# Uniform growth on a rotating wafer: limits and scaling

Dear colleague, for a large spinning disc in an unbounded gas, the transport-limited flux of SiHCl$_3$ is the same at every radius. At large Schmidt number it follows $D^{2/3}\nu^{-1/6}\omega^{1/2}$. Below I derive this law, its first correction, the opposite limit and the crossover to surface kinetics. I then put in numbers for 1100 °C and 1000 rpm.

## Premises and dimensional analysis

The disc is infinite and rotates at angular speed $\omega$ in radians per second. The flow is steady, laminar and axisymmetric, and the gas far away does not rotate. The kinematic viscosity $\nu$ and the diffusivity $D$ are constants, with the gas at the wafer temperature throughout. The reactant is a trace species with far concentration $C_g$. It neither reacts in the gas nor drifts by thermal diffusion. The surface consumes it irreversibly at the rate $kC_s$, where $C_s$ is the concentration at the wafer and $k$ is uniform. I count the flux $N$ towards the wafer as positive.

The transfer speed $N/C_g$ can depend on $D,\nu,\omega,k$ and the radius $r$. These six quantities contain two dimensions, length and time, so four groups remain:

$$\frac{N}{C_gD\sqrt{\omega/\nu}},\qquad Sc=\frac{\nu}{D},\qquad \frac{k}{D\sqrt{\omega/\nu}},\qquad r\sqrt{\omega/\nu}.$$

Von Kármán's similarity flow removes the last group. With $\zeta=z\sqrt{\omega/\nu}$ it reads

$$v_r=r\omega F(\zeta),\quad v_\theta=r\omega G(\zeta),\quad v_z=\sqrt{\nu\omega}\,H(\zeta).$$

Since $v_z$ does not contain $r$, a concentration $C(z)$ satisfies both the transport equation and the uniform boundary conditions. Its wall flux is independent of radius, for every $Sc$ and every $k$.

## One integral for all Schmidt numbers

The transport equation is $C''=Sc\,H\,C'$, with primes for derivatives in $\zeta$. Integrating twice gives $N=h(C_g-C_s)$ with

$$h=D\sqrt{\omega/\nu}\;\Phi(Sc),\qquad \frac1\Phi=\int_0^\infty \exp\!\left(Sc\int_0^\zeta H\,d\zeta'\right)d\zeta .$$

The transport limit is $C_s=0$, where $N=hC_g$.

The flow obeys

$$H'=-2F,\quad F''=F^2-G^2+HF',\quad G''=2FG+HG',$$

with $F=H=0$ and $G=1$ at the wall, and $F,G\to0$ far away. Let $H\to-c$ there. I set $x=c\zeta$, $F=c^2\varphi$, $G=c^2\gamma$, $H=-c(1-\eta)$ and expand in $s=e^{-x}$:

$$\varphi=\sum_{n\ge1} p_ns^n,\quad \gamma=\sum_{n\ge1} q_ns^n,\quad \eta=\sum_{n\ge1}\frac{2p_n}{n}s^n.$$

For $n\ge2$ the flow equations become

$$n(n-1)p_n=\sum_{k=1}^{n-1}\left[\left(1-\frac{2(n-k)}{k}\right)p_kp_{n-k}-q_kq_{n-k}\right],$$

$$n(n-1)q_n=\sum_{k=1}^{n-1}2\left(1-\frac{n-k}{k}\right)p_kq_{n-k}.$$

In these two sums $k$ is an index. I rearrange the series in powers of $u=2s/(2+s)$ and keep twelve of them. With the trial amplitudes $p_1=$ 1.182245 and $q_1=$ 1.536777, these twelve terms meet the wall conditions $\eta=1$ and $\varphi=0$ with residuals of 3 × 10⁻⁵ and 1 × 10⁻⁴. Two further terms in $\int_x^\infty\eta\,dx'$, proportional to $u^{13}$ and $u^{14}$, have their coefficients set so that both conditions hold. The relation $\varphi=-\eta'/2$, with the prime for a derivative in $x$, carries them over to $\varphi$. The condition $G(0)=1$ fixes $c=\gamma(0)^{-1/2}$. The two constants needed below are

- the far inflow, $c=$ 0.884;
- the radial wall slope, $\alpha=F'(0)=$ 0.510.

Two independent checks are the radial equation at the wall, $F''(0)=-G(0)^2$, and its integral, $\alpha=\int_0^\infty(G^2-3F^2)\,d\zeta$. The series satisfies the first within one part in two hundred and the second within one part in a thousand.

## Large Schmidt number: small $D$ or large $\nu$

The concentration layer now lies deep inside the flow layer. At the wall $F''(0)=-1$, so

$$H=-\alpha\zeta^2+\frac{\zeta^3}{3}+O(\zeta^4).$$

The substitution $\zeta=(3/\alpha Sc)^{1/3}y$ turns the exponent into

$$-y^3+\frac1{12}\left(\frac3\alpha\right)^{4/3}Sc^{-1/3}y^4+O(Sc^{-2/3}).$$

With $\int_0^\infty e^{-y^3}dy=\Gamma(4/3)$ and $\int_0^\infty y^4e^{-y^3}dy=\Gamma(5/3)/3$, the result is

$$\Phi=\frac{g\,Sc^{1/3}}{1+b\,Sc^{-1/3}+O(Sc^{-2/3})},$$

$$g=\frac{(\alpha/3)^{1/3}}{\Gamma(4/3)},\qquad b=\frac{\Gamma(5/3)}{12\,\Gamma(1/3)}\left(\frac3\alpha\right)^{4/3}.$$

The constants are $g=$ 0.620 and $b=$ 0.298. The leading term is the law in question:

$$N=g\,D^{2/3}\nu^{-1/6}\omega^{1/2}C_g .$$

Dimensional reasoning gives the same exponents. Near the wall $v_z=-\alpha\,\omega^{3/2}\nu^{-1/2}z^2$. Balancing $D/\delta^2$ against $v_z/\delta$ gives a layer thickness $\delta\sim(D\nu^{1/2}\omega^{-3/2})^{1/3}$, and $h\sim D/\delta$.

The correction lowers the flux because the inflow grows more slowly than $\zeta^2$. The first correction term $b\,Sc^{-1/3}$ equals 1/10 at $Sc=(10b)^3=$ 26.5. Reducing it tenfold again takes a Schmidt number a thousand times larger.

## Small Schmidt number: large $D$ or small $\nu$

The concentration layer now extends far beyond the flow layer, into gas that approaches at the constant speed $c\sqrt{\nu\omega}$. Define

$$\Lambda=\int_0^\infty\eta\,dx,\qquad \lambda(x)=\int_x^\infty\eta\,dx'.$$

Then

$$\frac1\Phi=\frac{e^{\Lambda Sc}}{c}\int_0^\infty e^{-Sc\,x}e^{-Sc\,\lambda(x)}\,dx .$$

Since $\lambda$ decays exponentially, the last factor changes the integral from $1/Sc$ by a term of order $Sc$. Hence

$$\Phi=c\,Sc\left[1-\Lambda\,Sc+O(Sc^2)\right],\qquad h=c\sqrt{\nu\omega}\left[1-\Lambda\frac{\nu}{D}+\dots\right],$$

with $\Lambda=$ 1.61. In this limit the diffusivity drops out: the wafer captures all the reactant that the far inflow brings.

## Where the two limits meet

The leading laws $c\,Sc$ and $g\,Sc^{1/3}$ cross at $Sc_\times=(g/c)^{3/2}=$ 0.588. The next table gives the full integral and its ratio to each law.

The Schmidt number is the only parameter of $\Phi$, which is plotted here from the full integral together with the two leading laws. The full curve stays below both laws and approaches the lower one towards either end. It falls furthest short of the lower law near their crossing at $Sc_\times=$ 0.588.

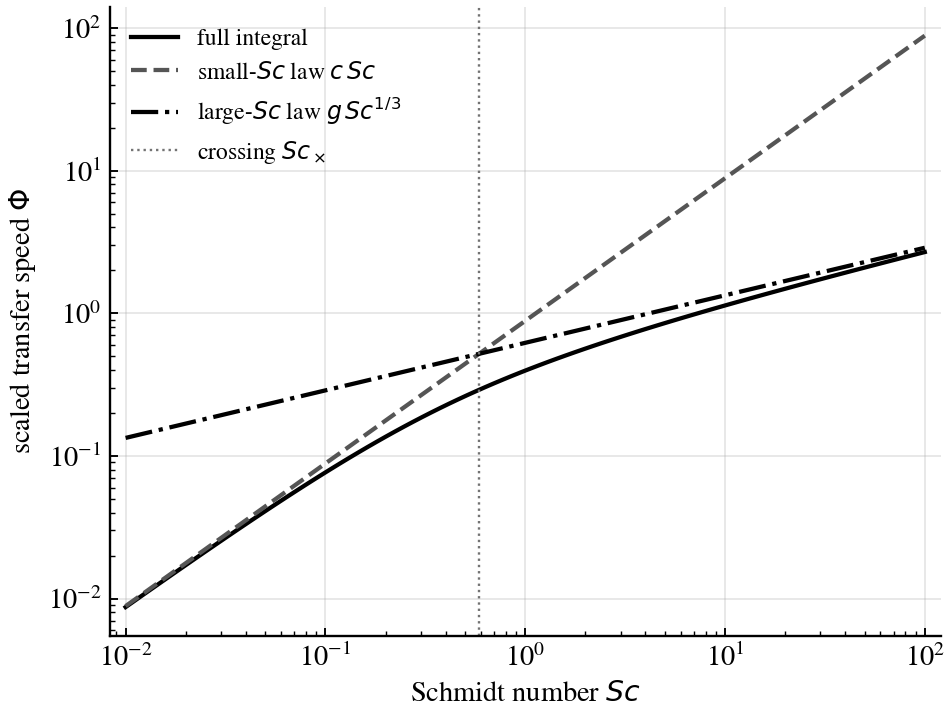

| $Sc$ | $\Phi$ | $\Phi/(c\,Sc)$ | $\Phi/(g\,Sc^{1/3})$ |
|---|---|---|---|
| 1/100 | 0.00871 | 0.984 | 0.0651 |
| 1/10 | 0.0766 | 0.866 | 0.266 |
| 1 | 0.396 | 0.448 | 0.639 |
| 3 | 0.683 | 0.257 | 0.763 |
| 10 | 1.13 | 0.128 | 0.848 |
| 1000 | 6.02 | 0.00680 | 0.970 |

The role of viscosity changes sign between the limits. At fixed $D$ and $\omega$,

$$\frac{h}{\sqrt{D\omega}}=\frac{\Phi(Sc)}{\sqrt{Sc}},$$

which rises as $Sc^{1/2}$ at small $Sc$ and falls as $Sc^{-1/6}$ at large $Sc$. Its value at $Sc=1$ is 0.396, against 0.242 at $Sc=1/10$ and 0.359 at $Sc=10$. So the transfer speed has a maximum between these two ends.

The speed of rotation behaves more simply. Since $Sc$ does not contain $\omega$, the transport-limited flux varies as $\omega^{1/2}$ at every Schmidt number.

## Slow and fast surface reaction

Equating $h(C_g-C_s)$ with $kC_s$ gives

$$N=\frac{C_g}{1/h+1/k}.$$

The two regimes with their first corrections are

- fast surface, $k\gg h$: $N=hC_g\,(1-h/k+\dots)$;
- slow surface, $k\ll h$: $N=kC_g\,(1-k/h+\dots)$.

They meet at $h=k$, where the flux is half of either limiting value. In terms of rotation the crossover lies at

$$\omega_\times=\nu\left(\frac{k}{D\,\Phi}\right)^2 .$$

Slow rotation therefore means transport control, and fast rotation means kinetic control. Differentiating $\ln N$ gives a local exponent you can read from a series of runs:

$$\frac{d\ln N}{d\ln\omega}=\frac12\,\frac{k}{k+h}.$$

It runs from 1/2 under transport control to 0 under kinetic control. Uniformity over the radius holds in both regimes, provided $k$ is uniform, which requires a uniform wafer temperature.

## Numbers for the setting

I use a model gas for SiHCl$_3$ in H$_2$ at 1100 °C. Its assumed parameters are

- kinematic viscosity 15 cm²/s and diffusivity 5 cm²/s, so $Sc=$ 3;
- pressure 1 atm and reactant mole fraction 0.01;
- surface rate constant 50 cm/s;
- film density 5 × 10²² silicon atoms per cm³, with one atom deposited per SiHCl$_3$ molecule consumed;
- wafer radius 100 mm.

The results below belong to this model. The rotation gives $\omega=$ 105 s$^{-1}$ and a flow length $\sqrt{\nu/\omega}=$ 3.78 mm. The wafer radius is more than ten times this length, in line with the premise of a large disc.

| Quantity | Value |
|---|---|
| $h$ from the large-$Sc$ law | 11.8 cm/s |
| $h$ with the first correction | 9.80 cm/s |
| $h$ from the full integral | 9.02 cm/s |
| Growth rate, transport limit | 96.4 nm/s |
| Growth rate with surface kinetics | 81.7 nm/s |
| Crossover speed | 3.07 × 10⁴ rpm |

At this Schmidt number the large-$Sc$ law overestimates $h$ by 31 percent. The first correction reduces the excess to 8.6 percent. For the model gas I would therefore use the full $\Phi$ and keep the scaling $\omega^{1/2}$, which needs no correction in the transport limit.

The working speed lies below the crossover speed, so transport provides the larger resistance. The local exponent is 0.424, below 1/2 because the surface takes a share of the total resistance.

Pressure gives a second route to the crossover. Take $\nu$ and $D$ inversely proportional to pressure $P$ at fixed temperature, and $k$ independent of it. Then $Sc$ is constant and $h\propto P^{-1/2}$. At fixed mole fraction $C_g\propto P$, so the growth rate scales as $P^{1/2}$ under transport control and as $P$ under kinetic control. The crossover pressure is

$$P_\times=P\left(\frac{h}{k}\right)^2,$$

which is 0.0325 atm for the model at 1000 rpm. The flow length grows as $P^{-1/2}$ and reaches 21.0 mm there. The ratio of wafer radius to flow length thus falls from 26.4 to 4.77, so lowering the pressure weakens the large-disc premise. Raising the speed at fixed pressure reaches the same crossover while that ratio grows as $\omega^{1/2}$, as long as the flow stays laminar.